\section{Random-population gain of uncoupled dots}

\subsection{Premises and conventions}

An ensemble of model dots of the InAs/GaAs type is held at 20 K. Each dot has a ground level with two electron states and two hole states, the factor two being spin, and above it a ladder of excited levels. The following premises define the model.

\begin{enumerate}
\item Every dot is neutral and holds a whole number $N$ of electron--hole pairs. It captures pairs one at a time, at a rate $G$ that is the same for all dots and does not depend on $N$.
\item Between two captures the carriers relax to the lowest states that the Pauli principle allows, with spin reversal where it is needed. A dot with $N$ pairs therefore has $\min(N,2)$ pairs in the ground level and $\max(N-2,0)$ pairs in excited levels.
\item No carrier leaves a dot except by recombination. This is the meaning of \emph{uncoupled}.
\item The ladder of excited levels takes up any number of pairs, and the presence of further pairs does not shift or broaden the ground transition.
\item A weak probe couples with equal strength to the two spin channels of the ground transition and does not change the populations.
\end{enumerate}

The second and third premises can be tied to the temperature. Let the first excited hole level be fourfold, with an assumed spacing $\Delta=$ 20 meV from the ground level. For a single hole the ratio of the thermal populations of these two levels is
\begin{equation}
\frac{4}{2}\,\mathrm{e}^{-\Delta/k_{\mathrm B}T},
\end{equation}
which equals 1.8 × 10⁻⁵ at 20 K. For escape, let a carrier in the ground level face an assumed barrier $E_{\mathrm b}=$ 0.15 eV with an assumed attempt rate $\nu=$ 10¹³ s$^{-1}$, and let the assumed pair lifetime be $\tau=$ 1 ns. The expected number of escapes per lifetime is $\nu\tau\,\mathrm{e}^{-E_{\mathrm b}/k_{\mathrm B}T}=$ 1.6 × 10⁻³⁴. The model sets both numbers to zero, and it sets escape from the excited levels to zero as well.

The symbol $n$ denotes the mean number of pairs per dot, $P_N$ the fraction of dots with $N$ pairs, and $f_G$ the mean occupation of a ground state, with $0\le f_G\le 1$. The gain $g$ is the power gain coefficient at the probe frequency, positive for amplification. Its value when the ground level of every dot is full is $g_{\max}$.

\subsection{Gain of one dot}

Consider one spin channel, with electron occupation $f_e$ and hole occupation $f_h$, each 0 or 1. Stimulated emission needs both carriers, and absorption needs both states free of carriers. The net emission strength of the channel is therefore proportional to
\begin{equation}
f_e f_h-(1-f_e)(1-f_h)=f_e+f_h-1 .
\end{equation}
Summed over the two channels, this gives $2\min(N,2)-2$, because the ground level holds $\min(N,2)$ electrons and as many holes. The values are
\begin{equation}
-2\ (N=0),\qquad 0\ (N=1),\qquad +2\ (N\ge 2).
\end{equation}
The zero for $N=1$ holds whether or not the electron and the hole belong to the same channel. If they do, one channel emits and the other absorbs with equal strength. If they do not, each channel has one carrier and contributes zero.

An empty dot thus absorbs, a dot with one pair is transparent, and a dot with two or more pairs amplifies. Averaging over the ensemble and dividing by the value 2 of a full ground level gives
\begin{equation}
\frac{g}{g_{\max}}=P_{\ge 2}-P_0=2f_G-1,
\qquad f_G=P_{\ge2}+\tfrac12P_1 .
\label{eq:classes}
\end{equation}
The gain depends on the three fractions $P_0$, $P_1$ and $P_{\ge2}$, and not on how the pairs above the second are arranged.

\subsection{The three-state model}

Let the dots be empty at time $t=0$ and be filled by a pulse so short that no pair recombines during it. A capture then moves a dot from class 0 to class 1, or from class 1 to class ``2 or more''. A further capture leaves the dot in the last class. The three fractions obey a closed set of equations,
\begin{equation}
\frac{\mathrm d}{\mathrm dt}
\begin{pmatrix}P_0\\P_1\\P_{\ge2}\end{pmatrix}
=G\begin{pmatrix}-1&0&0\\1&-1&0\\0&1&0\end{pmatrix}
\begin{pmatrix}P_0\\P_1\\P_{\ge2}\end{pmatrix}.
\label{eq:three}
\end{equation}
Each column of the matrix sums to zero, so the total fraction stays 1. Since captures occur at the rate $G$ in every class, the mean number of captured pairs is $n=Gt$ when $G$ is constant.

With $n$ as the variable, the first row reads $\mathrm dP_0/\mathrm dn=-P_0$, so $P_0=\mathrm e^{-n}$. The second row becomes $\mathrm dP_1/\mathrm dn+P_1=\mathrm e^{-n}$. Multiplication by $\mathrm e^{n}$ turns it into $\mathrm d(\mathrm e^{n}P_1)/\mathrm dn=1$, and with $P_1(0)=0$ this gives $P_1=n\,\mathrm e^{-n}$. The third fraction follows from the sum:
\begin{equation}
P_0=\mathrm e^{-n},\qquad P_1=n\,\mathrm e^{-n},\qquad
P_{\ge2}=1-(1+n)\,\mathrm e^{-n}.
\end{equation}
Insertion into Eq.~(\ref{eq:classes}) yields
\begin{equation}
f_G=1-\left(1+\frac n2\right)\mathrm e^{-n},
\qquad
\frac{g}{g_{\max}}=1-(2+n)\,\mathrm e^{-n}.
\label{eq:gain}
\end{equation}
These expressions contain neither the band gaps nor the masses of InAs and GaAs. Those enter through $g_{\max}$ and the probe frequency.

\subsection{Transparency and the mean-field result}

The derivative of the gain is
\begin{equation}
\frac{1}{g_{\max}}\frac{\mathrm dg}{\mathrm dn}=(1+n)\,\mathrm e^{-n}>0 ,
\end{equation}
and $g/g_{\max}$ rises from $-1$ at $n=0$ towards 1 as $n\to\infty$. Every value $\gamma=g/g_{\max}$ with $-1\le\gamma<1$ is therefore reached at one filling. To find it, set $u=n+2$ in Eq.~(\ref{eq:gain}), which gives $u\,\mathrm e^{-u}=(1-\gamma)\,\mathrm e^{-2}$. Because $u\ge2$, the solution lies on the lower real branch $W_{-1}$ of the Lambert function, defined by $W\mathrm e^{W}=x$ with $W\le-1$:
\begin{equation}
n(\gamma)=-2-W_{-1}\!\left(-(1-\gamma)\,\mathrm e^{-2}\right).
\label{eq:lambert}
\end{equation}
Transparency is the case $\gamma=0$, with
\begin{equation}
(2+n_{\mathrm{tr}})\,\mathrm e^{-n_{\mathrm{tr}}}=1 ,
\end{equation}
and $n_{\mathrm{tr}}=$ 1.146. There the fractions of empty and of amplifying dots are equal, $P_0=P_{\ge2}=1/(2+n_{\mathrm{tr}})=$ 0.318, and the remaining fraction 0.364 holds one pair. The slope at transparency is $(1+n_{\mathrm{tr}})/(2+n_{\mathrm{tr}})=$ 0.682 in units of $g_{\max}$ per pair.

The mean-field result belongs to the opposite premise: identical dots exchange carriers freely, and the carriers have common quasi-Fermi levels in the limit $T\to0$. No excited level is then occupied while a ground state is free anywhere in the ensemble. The mean ground occupation is $\min(n,2)/2$, and
\begin{equation}
\frac{g_{\mathrm{mf}}}{g_{\max}}=\min(n,2)-1 .
\end{equation}
This gain vanishes at $n=1$ and saturates at $n=2$.

The gain of the uncoupled dots crosses zero at a higher filling than the mean-field gain, at $n_{\mathrm{tr}}=$ 1.15 instead of 1, and then approaches full gain gradually, without the kink at $n=2$. The figure shows both gains, in units of $g_{\max}$, against the mean number $n$ of pairs per dot for the twofold ground level.

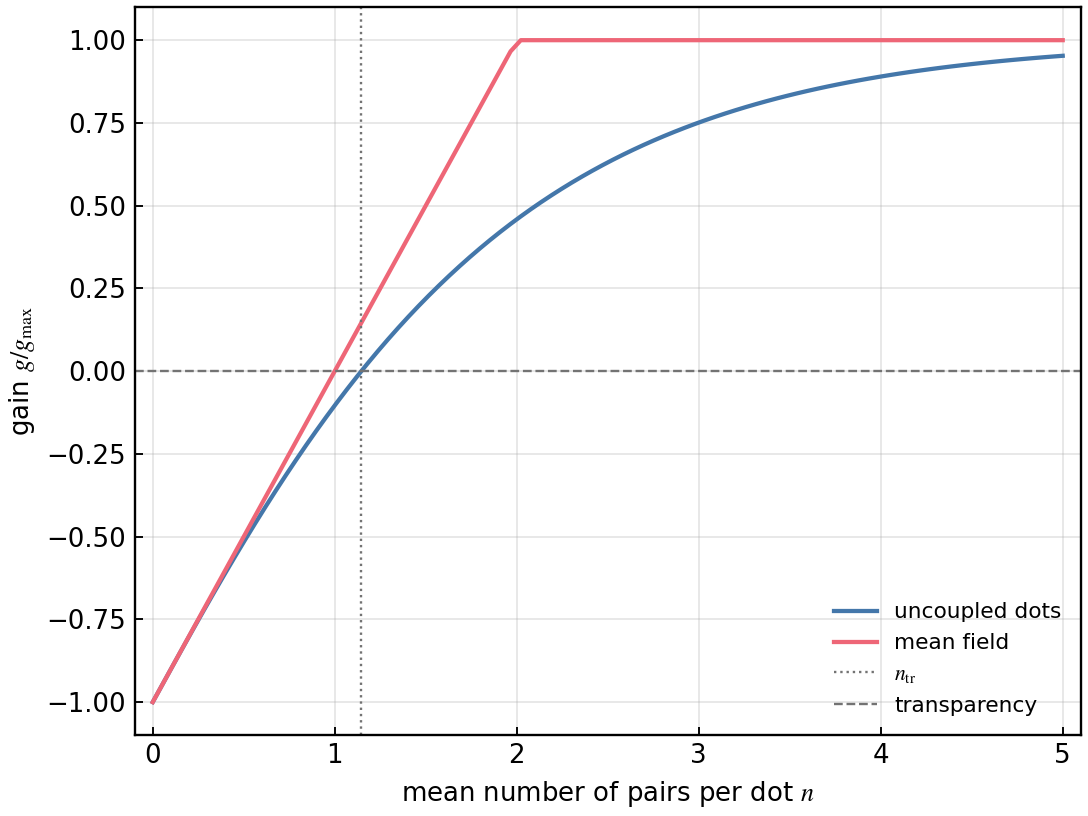

The difference between the two results can be expressed by the mean number $n_X$ of pairs per dot in excited levels. The ground level holds $2f_G$ pairs per dot, so that
\begin{equation}
n_X=n-2f_G=n-2+(2+n)\,\mathrm e^{-n},
\qquad
\frac{g}{g_{\max}}=n-1-n_X .
\label{eq:nx}
\end{equation}
For $n\le2$ the random gain thus lies below the mean-field gain by exactly $n_Xg_{\max}$. At transparency this gives
\begin{equation}
n_{\mathrm{tr}}=1+n_X(n_{\mathrm{tr}}) .
\end{equation}
The additional 0.146 pairs per dot are the pairs that sit in excited levels while other dots are empty.

Excited levels fill from the start. Expansion of Eq.~(\ref{eq:nx}) for small $n$ gives $n_X=n^3/6+O(n^4)$, the leading contribution of dots with three pairs. At transparency the fraction of dots with at least one excited pair is
\begin{equation}
1-\left(1+n_{\mathrm{tr}}+\tfrac12n_{\mathrm{tr}}^2\right)\mathrm e^{-n_{\mathrm{tr}}}= \text{0.109} .
\end{equation}
The ground level is not saturated at any finite $n$, since $(2+n)\,\mathrm e^{-n}$ stays positive.

The table lists the three fractions, the two gains and the excited population.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n$ & $P_0$ & $P_1$ & $P_{\ge2}$ & $g/g_{\max}$ & $g_{\mathrm{mf}}/g_{\max}$ & $n_X$\\
\hline
1 & 0.368 & 0.368 & 0.264 & -0.104 & 0 & 0.104\\
2 & 0.135 & 0.271 & 0.594 & 0.459 & 1 & 0.541\\
3 & 0.050 & 0.149 & 0.801 & 0.751 & 1 & 1.249\\
4 & 0.018 & 0.073 & 0.908 & 0.890 & 1 & 2.110\\
\hline
\end{tabular}
\end{center}

At $n=1$, where the mean-field gain is zero, the uncoupled dots still absorb: $g/g_{\max}=1-3/\mathrm e<0$.

\subsection{Comparison with the general statement}

The general statement is that Eq.~(\ref{eq:gain}) holds for Poisson filling,
\begin{equation}
P_N=\frac{n^N}{N!}\,\mathrm e^{-n},
\label{eq:poisson}
\end{equation}
whatever the history that produced the mean $n$. The three-state model reproduces its first two terms and collects all others in $P_{\ge2}$. Direct summation confirms the agreement:
\begin{equation}
f_G=\frac12\sum_{N=0}^{\infty}\min(N,2)\,P_N
=1-P_0-\frac12P_1 .
\end{equation}

Recombination can now be admitted. Let each pair recombine independently at the rate $1/\tau$, in whatever level and spin state it is, and let the capture rate $G(t)$ vary in time. With $P_{-1}=0$ the fractions obey
\begin{equation}
\frac{\mathrm dP_N}{\mathrm dt}=G\,(P_{N-1}-P_N)
+\frac1\tau\left[(N+1)P_{N+1}-NP_N\right].
\label{eq:master}
\end{equation}
The three classes no longer close among themselves, because the return from ``2 or more'' to class 1 occurs at the rate $2P_2/\tau$ and requires $P_2$ separately. The Poisson form nevertheless solves the full set. It satisfies $(N+1)P_{N+1}=nP_N$ and $NP_N=nP_{N-1}$, so the right-hand side of Eq.~(\ref{eq:master}) becomes
\begin{equation}
\left(G-\frac n\tau\right)(P_{N-1}-P_N).
\end{equation}
The left-hand side is $(\mathrm dn/\mathrm dt)(P_{N-1}-P_N)$, since $\mathrm dP_N/\mathrm dn=P_{N-1}-P_N$. Both sides agree if
\begin{equation}
\frac{\mathrm dn}{\mathrm dt}=G-\frac n\tau .
\end{equation}
Empty dots are the Poisson distribution with $n=0$. An ensemble that starts empty therefore keeps the form of Eq.~(\ref{eq:poisson}) at all later times. The short pulse is the limit $\tau\to\infty$, with $n=\int G\,\mathrm dt$. The steady state has $n=G\tau$. The gain of Eq.~(\ref{eq:gain}) applies to both.

\subsection{Current of a dot layer}

Take one layer with an assumed dot density $N_{\mathrm D}=$ 5 × 10¹⁰ cm$^{-2}$, and let every injected pair be captured by a dot. With the elementary charge $q$, the steady state $G=n/\tau$ requires the current density
\begin{equation}
J=\frac{qN_{\mathrm D}\,n}{\tau}.
\end{equation}
Transparency needs 9.18 A\,cm$^{-2}$ for uncoupled dots and 8.01 A\,cm$^{-2}$ in the mean-field case with the same lifetime. Their ratio is $n_{\mathrm{tr}}$.

For a required gain $\gamma=$ 0.5, Eq.~(\ref{eq:lambert}) gives $n=$ 2.11, against $1+\gamma=$ 1.50 in mean field. The current density of the uncoupled layer is then 16.9 A\,cm$^{-2}$. By Eq.~(\ref{eq:nx}) the additional filling 0.605 is again the excited population $n_X$. These currents are results of the model with its assumed density and lifetime.

\subsection{Problems}

\textbf{1. Duration of inversion.} A short pulse leaves a mean of $n_0=$ 4 pairs per dot, after which $G=0$. Find the time at which the gain passes through zero.

\emph{Solution.} The mean decays as $n=n_0\,\mathrm e^{-t/\tau}$ and the distribution stays Poissonian. The gain vanishes when $n=n_{\mathrm{tr}}$, hence at $t=\tau\ln(n_0/n_{\mathrm{tr}})=$ 1.25 ns. With the same decay of the mean, the mean-field gain vanishes at $t=\tau\ln n_0=$ 1.39 ns. Random filling shortens the inversion by $\tau\ln n_{\mathrm{tr}}$, independently of $n_0$ as long as $n_0>n_{\mathrm{tr}}$.

\textbf{2. Ground level of degeneracy $D$.} Replace the twofold ground level by one with $D$ electron states and $D$ hole states, joined in $D$ channels of equal strength. Find $f_G$ and the transparency filling for $D=4$.

\emph{Solution.} A dot with $N<D$ pairs lacks the fraction $1-N/D$ of a full ground level, and a dot with $N\ge D$ pairs lacks nothing. Therefore
\begin{equation}
f_G=1-\mathrm e^{-n}\sum_{k=0}^{D-1}\left(1-\frac kD\right)\frac{n^k}{k!},
\qquad \frac{g}{g_{\max}}=2f_G-1 .
\end{equation}
For $D=2$ the sum is $1+n/2$, as in Eq.~(\ref{eq:gain}). For $D=4$ the condition $f_G=1/2$ reads
\begin{equation}
\left(1+\frac{3n}{4}+\frac{n^2}{4}+\frac{n^3}{24}\right)\mathrm e^{-n}=\frac12 ,
\end{equation}
with the solution $n=$ 2.089. The mean-field value is $D/2=2$. The excess of 0.089 pairs is smaller than the excess of 0.146 pairs for the twofold level.